## Peak crosstalk on a resistively held victim wordline

### Problem

A DRAM row is opened by raising its wordline, the aggressor. The neighbouring wordline, the victim, is held at its off level through a resistance $R$. Treat the victim as a single node with a capacitance $C_c$ to the aggressor and a capacitance $C_g$ to all other conductors, which stay at fixed potentials. The three elements are linear and constant, and the aggressor is an ideal voltage source.

Measure the aggressor voltage $v_a$ and the victim voltage $v$ from the off level. Both are zero for $t<0$. The aggressor then rises linearly through its full swing $V_{PP}$ in a time $t_r$ and stays there:

$$
v_a(t)=\begin{cases}V_{PP}\,t/t_r, & 0\le t\le t_r,\\ V_{PP}, & t>t_r.\end{cases}
$$

The entries marked as assumed define a model array, and the numerical results belong to that model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Aggressor swing | $V_{PP}$ | 3.0 V | given |
| Slowed edge | $t_r$ | 5 ns | given |
| Fast edge, for comparison | $t_r$ | 1 ns | given |
| Allowed victim peak | $V_{\max}$ | 0.15 V | given |
| Activation period | $T$ | 100 ns | given |
| Coupling capacitance | $C_c$ | 20 fF | assumed |
| Remaining capacitance | $C_g$ | 80 fF | assumed |
| Holding resistance | $R$ | 20 kΩ | assumed |
| Subthreshold swing | $S$ | 100 mV per decade | assumed |

**(a)** Derive the victim waveform and its peak $V_x$.

**(b)** Find the limits of $V_x$ for fast and slow edges. Evaluate $V_x$ for the slowed edge and for the fast edge.

**(c)** Find the edge duration that brings the peak down to $V_{\max}$ at the given $R$, and the resistance that does so with the slowed edge.

**(d)** The aggressor is switched on and off with period $T$. Its rising and falling edges have equal duration and start $T/2$ apart. Assume that an access transistor on the victim row leaks a current $I=I_0\,10^{v/S}$, with constant $I_0$, over the whole range of $v$. Find the mean leakage relative to $I_0$ for the four cases of (b) and (c).

### Solution

#### (a) Waveform and peak

The current that enters the victim through $C_c$ either charges $C_g$ or leaves through $R$. Kirchhoff's current law gives

$$
C_c\frac{d(v_a-v)}{dt}=C_g\frac{dv}{dt}+\frac{v}{R}.
$$

Collecting the terms in $v$ and multiplying by $R$,

$$
\tau\frac{dv}{dt}+v=RC_c\frac{dv_a}{dt},\qquad \tau=R\,(C_c+C_g). \tag{1}
$$

During the ramp the right side has the constant value

$$
V_{\mathrm{sl}}=RC_c\frac{V_{PP}}{t_r},
$$

which we call the slew voltage. The general solution is then $V_{\mathrm{sl}}+Ae^{-t/\tau}$, and $v(0)=0$ fixes $A=-V_{\mathrm{sl}}$. After the ramp the right side vanishes. Since that side is bounded, $v$ is continuous at $t_r$, and

$$
v(t)=\begin{cases}V_{\mathrm{sl}}\left(1-e^{-t/\tau}\right), & 0\le t\le t_r,\\ v(t_r)\,e^{-(t-t_r)/\tau}, & t>t_r.\end{cases} \tag{2}
$$

The first branch rises and the second falls, so the peak lies at the end of the ramp:

$$
\boxed{V_x=V_{PP}\,\frac{RC_c}{t_r}\left[1-\exp\left(-\frac{t_r}{R\,(C_c+C_g)}\right)\right]} \tag{3}
$$

#### (b) Limits and values

Define the reduced edge duration $x$ and the capacitive-divider voltage $V_{\mathrm{div}}$ by

$$
x=\frac{t_r}{\tau},\qquad V_{\mathrm{div}}=V_{PP}\frac{C_c}{C_c+C_g}.
$$

Then $V_{\mathrm{sl}}=V_{\mathrm{div}}/x$, and Eq. (3) takes two equivalent forms:

$$
V_x=V_{\mathrm{div}}\,\frac{1-e^{-x}}{x}=V_{\mathrm{sl}}\left(1-e^{-x}\right). \tag{4}
$$

For $x\ll1$ the first form expands to $V_x=V_{\mathrm{div}}(1-x/2+\dots)$. The leading term contains no $R$, because the edge ends before the resistor has removed the injected charge. For $x\gg1$ the second form tends to $V_{\mathrm{sl}}=RC_c\,dv_a/dt$. This limit contains no $C_g$, because the victim has stopped charging and the injected current flows through $R$.

The identity

$$
\frac{1-e^{-x}}{x}=\int_0^1e^{-xu}\,du
$$

shows that $V_x/V_{\mathrm{div}}$ falls monotonically from 1 to 0 as $x$ grows. Since also $1-e^{-x}<1$, each limit is an upper bound on the peak.

With $1\ \mathrm{k\Omega}\times1\ \mathrm{fF}=1\ \mathrm{ps}$, the data give

$$
\tau=(20\ \mathrm{k\Omega})(100\ \mathrm{fF})=2\ \mathrm{ns},
$$

$$
RC_c=(20\ \mathrm{k\Omega})(20\ \mathrm{fF})=0.400\ \mathrm{ns},
$$

$$
V_{\mathrm{div}}=3.0\ \mathrm{V}\times\frac{20\ \mathrm{fF}}{100\ \mathrm{fF}}=0.600\ \mathrm{V}.
$$

For the slowed edge, $x=2.50$ and

$$
V_{\mathrm{sl}}=3.0\ \mathrm{V}\times\frac{0.400\ \mathrm{ns}}{5\ \mathrm{ns}}=0.240\ \mathrm{V},
$$

$$
V_x=0.240\ \mathrm{V}\times0.918=0.220\ \mathrm{V}.
$$

The slew voltage overestimates this peak by 8.9 %, and the divider overestimates it by a factor of 2.72.

For the fast edge, $x=0.500$ and $V_x=0.472\ \mathrm{V}$. Lengthening the edge by a factor of 5.0 thus lowers the peak by a factor of 2.14. The gain is smaller than the ratio of the durations because the factor $1-e^{-x}$ grows while $V_{\mathrm{sl}}$ falls. Both peaks exceed $V_{\max}$.

The plot below shows the peak $V_x$ of Eq. (3) and its two limits against the edge duration, for $R=20\ \mathrm{k\Omega}$, $C_c=20\ \mathrm{fF}$, $C_g=80\ \mathrm{fF}$ and $V_{PP}=3.0\ \mathrm{V}$. The peak stays below both limits, which cross at $t_r=\tau=2\ \mathrm{ns}$. Slowing the edge gains little while $t_r\ll\tau$, but for $t_r\gg\tau$ the peak falls as $1/t_r$, and it is already close to $V_{\mathrm{sl}}$ where it reaches $V_{\max}$.

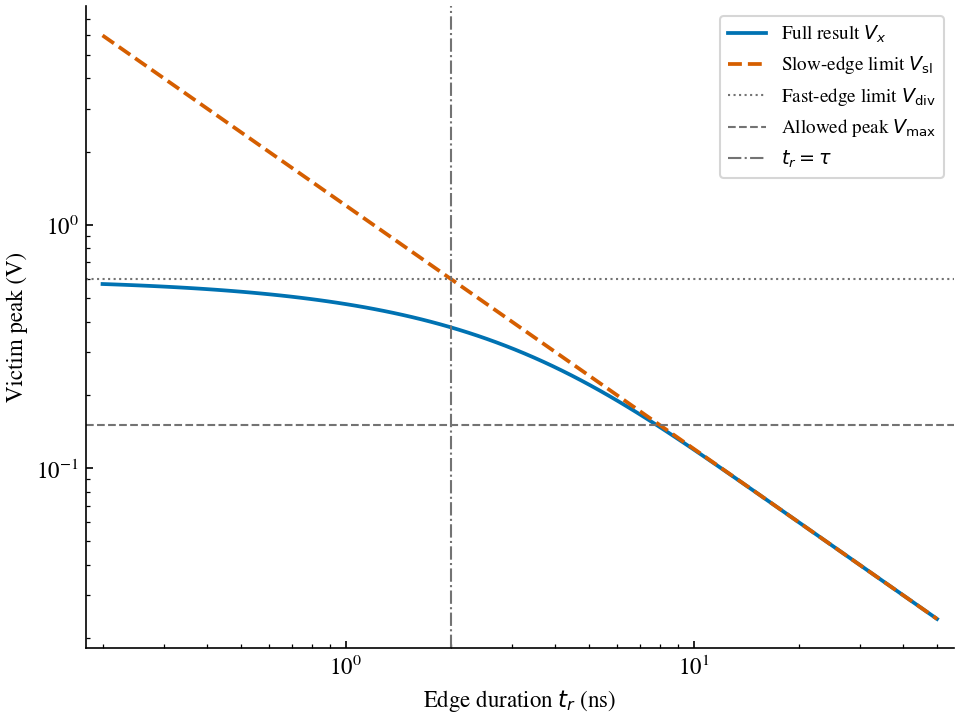

#### (c) Meeting the limit

Put $b=V_{\mathrm{div}}/V_{\max}=4$. Because $b>1$, the monotonic function in Eq. (4) reaches $V_{\max}$ at a single positive value $x_*$, which satisfies

$$
x_*=b\left(1-e^{-x_*}\right).
$$

Subtracting $b$ and multiplying by $e^{x_*-b}$ gives $(x_*-b)\,e^{x_*-b}=-be^{-b}$. The Lambert function, defined by $W(y)e^{W(y)}=y$, has two real branches at this argument. The lower branch returns $-b$ and hence the root zero, which was introduced by clearing the denominator of Eq. (4). The principal branch $W_0$ gives

$$
x_*=b+W_0\!\left(-be^{-b}\right)=3.92. \tag{5}
$$

The condition $V_x\le V_{\max}$ is equivalent to $x\ge x_*$. At the given resistance it requires

$$
t_r\ge t_r^*=x_*\tau=3.92\times2\ \mathrm{ns}=7.84\ \mathrm{ns}.
$$

With the slowed edge it requires

$$
R\le R^*=\frac{t_r}{x_*(C_c+C_g)}=\frac{5\ \mathrm{ns}}{3.92\times100\ \mathrm{fF}}=12.8\ \mathrm{k\Omega}.
$$

#### (d) Leakage under repeated activation

Write the leakage as $I=I_0e^{v/V_s}$, with $V_s=S/\ln10=43.4\ \mathrm{mV}$. Equation (1) is linear, so a falling edge produces the pulse of Eq. (2) with the opposite sign. When the next edge starts, a pulse has decayed to the fraction $\exp[-(T/2-t_r)/\tau]$ of its peak. This fraction is at most 7.0 × 10⁻¹⁰ in the four cases, and we treat the pulses as separate, each with its tail extended to infinity.

The charge lost in one period is then $I_0(T+t_{\mathrm{eq}})$, where the two edges together contribute the equivalent time

$$
t_{\mathrm{eq}}=\int_0^\infty\left[\left(e^{v/V_s}-1\right)+\left(e^{-v/V_s}-1\right)\right]dt
=2\int_0^\infty\left(\cosh\frac{v}{V_s}-1\right)dt.
$$

The integrand is positive for $v\ne0$, so the rising edge adds more leakage than the falling edge saves.

Introduce $w=v/V_s$, $a=V_{\mathrm{sl}}/V_s$ and $p=V_x/V_s$, with $p<a$ by Eq. (4). Equation (1) gives $dt=\tau\,dw/(a-w)$ during the ramp and $dt=-\tau\,dw/w$ afterwards. Each stage covers the interval from 0 to $p$ once. Adding them, with $1/(a-w)+1/w=a/[w(a-w)]$, yields

$$
t_{\mathrm{eq}}=2\tau a\int_0^p\frac{\cosh w-1}{w\,(a-w)}\,dw,\qquad
\frac{\langle I\rangle}{I_0}=1+\frac{t_{\mathrm{eq}}}{T}. \tag{6}
$$

For the slowed edge $a=5.53$ and $p=5.07$. Numerical integration of Eq. (6) gives the following values.

| Case | $t_r$ (ns) | $R$ (kΩ) | $V_x$ (V) | $t_{\mathrm{eq}}$ (ns) | $\langle I\rangle/I_0$ |
|---|---|---|---|---|---|
| Fast edge | 1 | 20 | 0.472 | 1.68 × 10⁴ | 169 |
| Slowed edge | 5 | 20 | 0.220 | 378 | 4.78 |
| Edge lengthened to $t_r^*$ | 7.84 | 20 | 0.150 | 151 | 2.51 |
| Resistance lowered to $R^*$ | 5 | 12.8 | 0.150 | 96.0 | 1.96 |

In this model, slowing the edge from 1 ns to 5 ns lowers the mean leakage by a factor of 35.3, while the peak falls by a factor of 2.14.

The last two cases share $x_*$ and $V_{\mathrm{div}}$, and therefore $a$ and $p$. By Eq. (6) their equivalent times are proportional to $\tau$. At the same peak $V_{\max}$, lowering the resistance thus leaves a fraction $R^*/R=0.638$ of the excess leakage that remains when the edge is lengthened instead.